\section*{Inverse problem: torques from a spin-torque diode line}

\textbf{Model.} A CoFeB/MgO/CoFeB junction carries the tunnel current $I\cos\omega t$ and no dc current. The free layer is a macrospin with unit vector $\mathbf m$, at rest along the in-plane field $B_0\hat{\mathbf x}$. The fixed layer stays along $\mathbf p=\hat{\mathbf y}$, and $\hat{\mathbf z}$ is the film normal. One current sense sets the signs of current, voltage and torques. Displacement current, Oersted field and voltage-driven anisotropy are left out. With $\gamma=ge/2m_e>0$,
\begin{equation}
\dot{\mathbf m}=-\gamma\,\mathbf m\times(B_0\hat{\mathbf x}-B_M m_z\hat{\mathbf z})+\alpha\,\mathbf m\times\dot{\mathbf m}-\gamma\cos\omega t\,[\,b_F\,\mathbf m\times\mathbf p+b_D\,\mathbf m\times(\mathbf m\times\mathbf p)].
\end{equation}
The efficiency $\eta$ is defined by $M_s t a\,b_D=\eta\hbar I/2e$, with free-layer magnetisation $M_s$, thickness $t$ and area $a$.

\textbf{Data}, made for this exercise and rounded. The line is fitted by
\begin{equation}
V=\frac{S+Ax}{1+x^2},\qquad x=\frac{f-f_0}{w}.
\end{equation}

\begin{tabular}{ll}
$f_0$ & 5.13 $\pm$ 0.01 GHz\\
$w$ & 0.123 $\pm$ 0.003 GHz\\
$S$ & −0.040 $\pm$ 0.001 mV\\
$A$ & 0.027 $\pm$ 0.001 mV\\
$I$ & 0.0200 $\pm$ 0.0004 mA\\
$B_0$ & 40 mT\\
$R_P,\ R_{AP}$ & 400, 800 $\Omega$
\end{tabular}

Assumed: $g=2$, $M_s=10^{6}$ A/m, $t=2$ nm, $a=10000$ nm$^2$.

\textbf{Task.} Find $B_M$, $\alpha$, $\eta$ and $r=b_F/b_D$, with their errors.

\textbf{Line shape.} Put $q=B_0+B_M$ and let $u$ be the complex amplitude of $m_y$ (time factor $e^{i\omega t}$). Linearising,
\begin{equation}
u=\gamma\,\frac{i\omega b_D+(\gamma q+i\omega\alpha)b_F}{(\gamma q+i\omega\alpha)(\gamma B_0+i\omega\alpha)-\omega^2}.
\end{equation}
Let $\omega_0=\gamma\sqrt{B_0q}$, $\Delta=\alpha\gamma(B_0+q)$ and $\omega=\omega_0+x\Delta/2$. At fixed $x$ and to leading order in $\alpha$, the denominator is $\omega_0\Delta(i-x)$, so
\begin{equation}
\mathrm{Re}\,u=\frac{\gamma}{\Delta}\,\frac{b_D-\kappa b_F x}{1+x^2},\qquad \kappa=\sqrt{1+\frac{B_M}{B_0}}=\frac{\omega_0}{\gamma B_0}.
\end{equation}
The angle between $\mathbf m$ and $\mathbf p$ is $\theta=\pi/2-m_y$ to first order. For a conductance linear in $\cos\theta$ and independent of bias,
\begin{equation}
R'=\left.\frac{dR}{d\theta}\right|_{\pi/2}=\frac{2R_PR_{AP}(R_{AP}-R_P)}{(R_P+R_{AP})^2}.
\end{equation}
Averaging current times resistance change gives $V=-\tfrac12 IR'\,\mathrm{Re}\,u$. With $\Delta=4\pi w$,
\begin{equation}
S=-\frac{\gamma IR'}{8\pi w}\,b_D,\qquad A=\frac{\gamma IR'}{8\pi w}\,\kappa b_F .
\end{equation}

The fitted line is compared with its two parts, $S/(1+x^2)$ from $b_D$ and $Ax/(1+x^2)$ from $b_F$, with $f_0=5.13$ GHz, $w=0.123$ GHz, $S=-0.040$ mV and $A=0.027$ mV. At $f_0$ the $b_F$ part vanishes and the whole line equals $S$. Away from $f_0$ the $b_F$ part moves the minimum to a lower frequency and makes the voltage positive above 5.31 GHz.

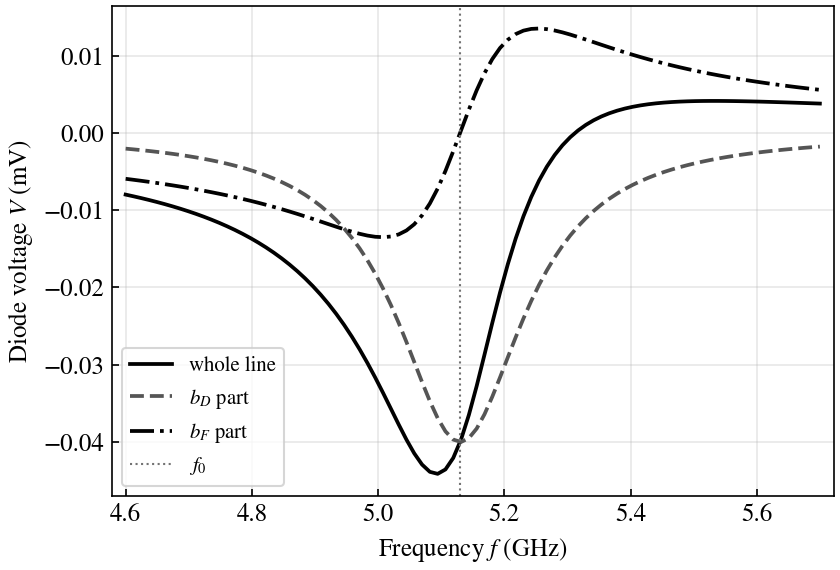

\textbf{Inversion.}
\begin{equation}
q=\frac{(2\pi f_0)^2}{\gamma^2B_0},\quad B_M=q-B_0,\quad \alpha=\frac{4\pi w}{\gamma(B_0+q)},
\end{equation}
\begin{equation}
b_D=-\frac{8\pi wS}{\gamma IR'},\quad \eta=\frac{2eM_sta\,b_D}{\hbar I},\quad r=-\frac{A}{\kappa S}.
\end{equation}
Here $R'=178$ $\Omega$, $\kappa=4.58$ and $b_D=0.198$ mT.

\textbf{Errors.} Take the errors of $f_0,w,S,A,I$ as independent and small, and the other inputs as fixed. Write $\epsilon_X=\sigma_X/|X|$. Logarithmic derivatives give
\begin{equation}
\sigma_{B_M}=2q\,\epsilon_{f_0},\qquad \epsilon_\alpha^2=\epsilon_w^2+\left(\frac{2q}{B_0+q}\right)^2\epsilon_{f_0}^2,
\end{equation}
\begin{equation}
\epsilon_\eta^2=\epsilon_w^2+\epsilon_S^2+4\epsilon_I^2,\qquad \epsilon_r^2=\epsilon_A^2+\epsilon_S^2+\epsilon_{f_0}^2 .
\end{equation}
The current enters $\eta$ twice, through the torque and through the mixing, hence the factor 4. It gives the largest term in $\epsilon_\eta$ here, and it cancels in $r$.

\textbf{Answer}, for the model junction:

\begin{tabular}{ll}
$B_M$ & 799.6 $\pm$ 3.3 mT\\
$\alpha$ & 0.00999 $\pm$ 0.00025\\
$\eta$ & 0.601 $\pm$ 0.032\\
$r$ & 0.147 $\pm$ 0.007
\end{tabular}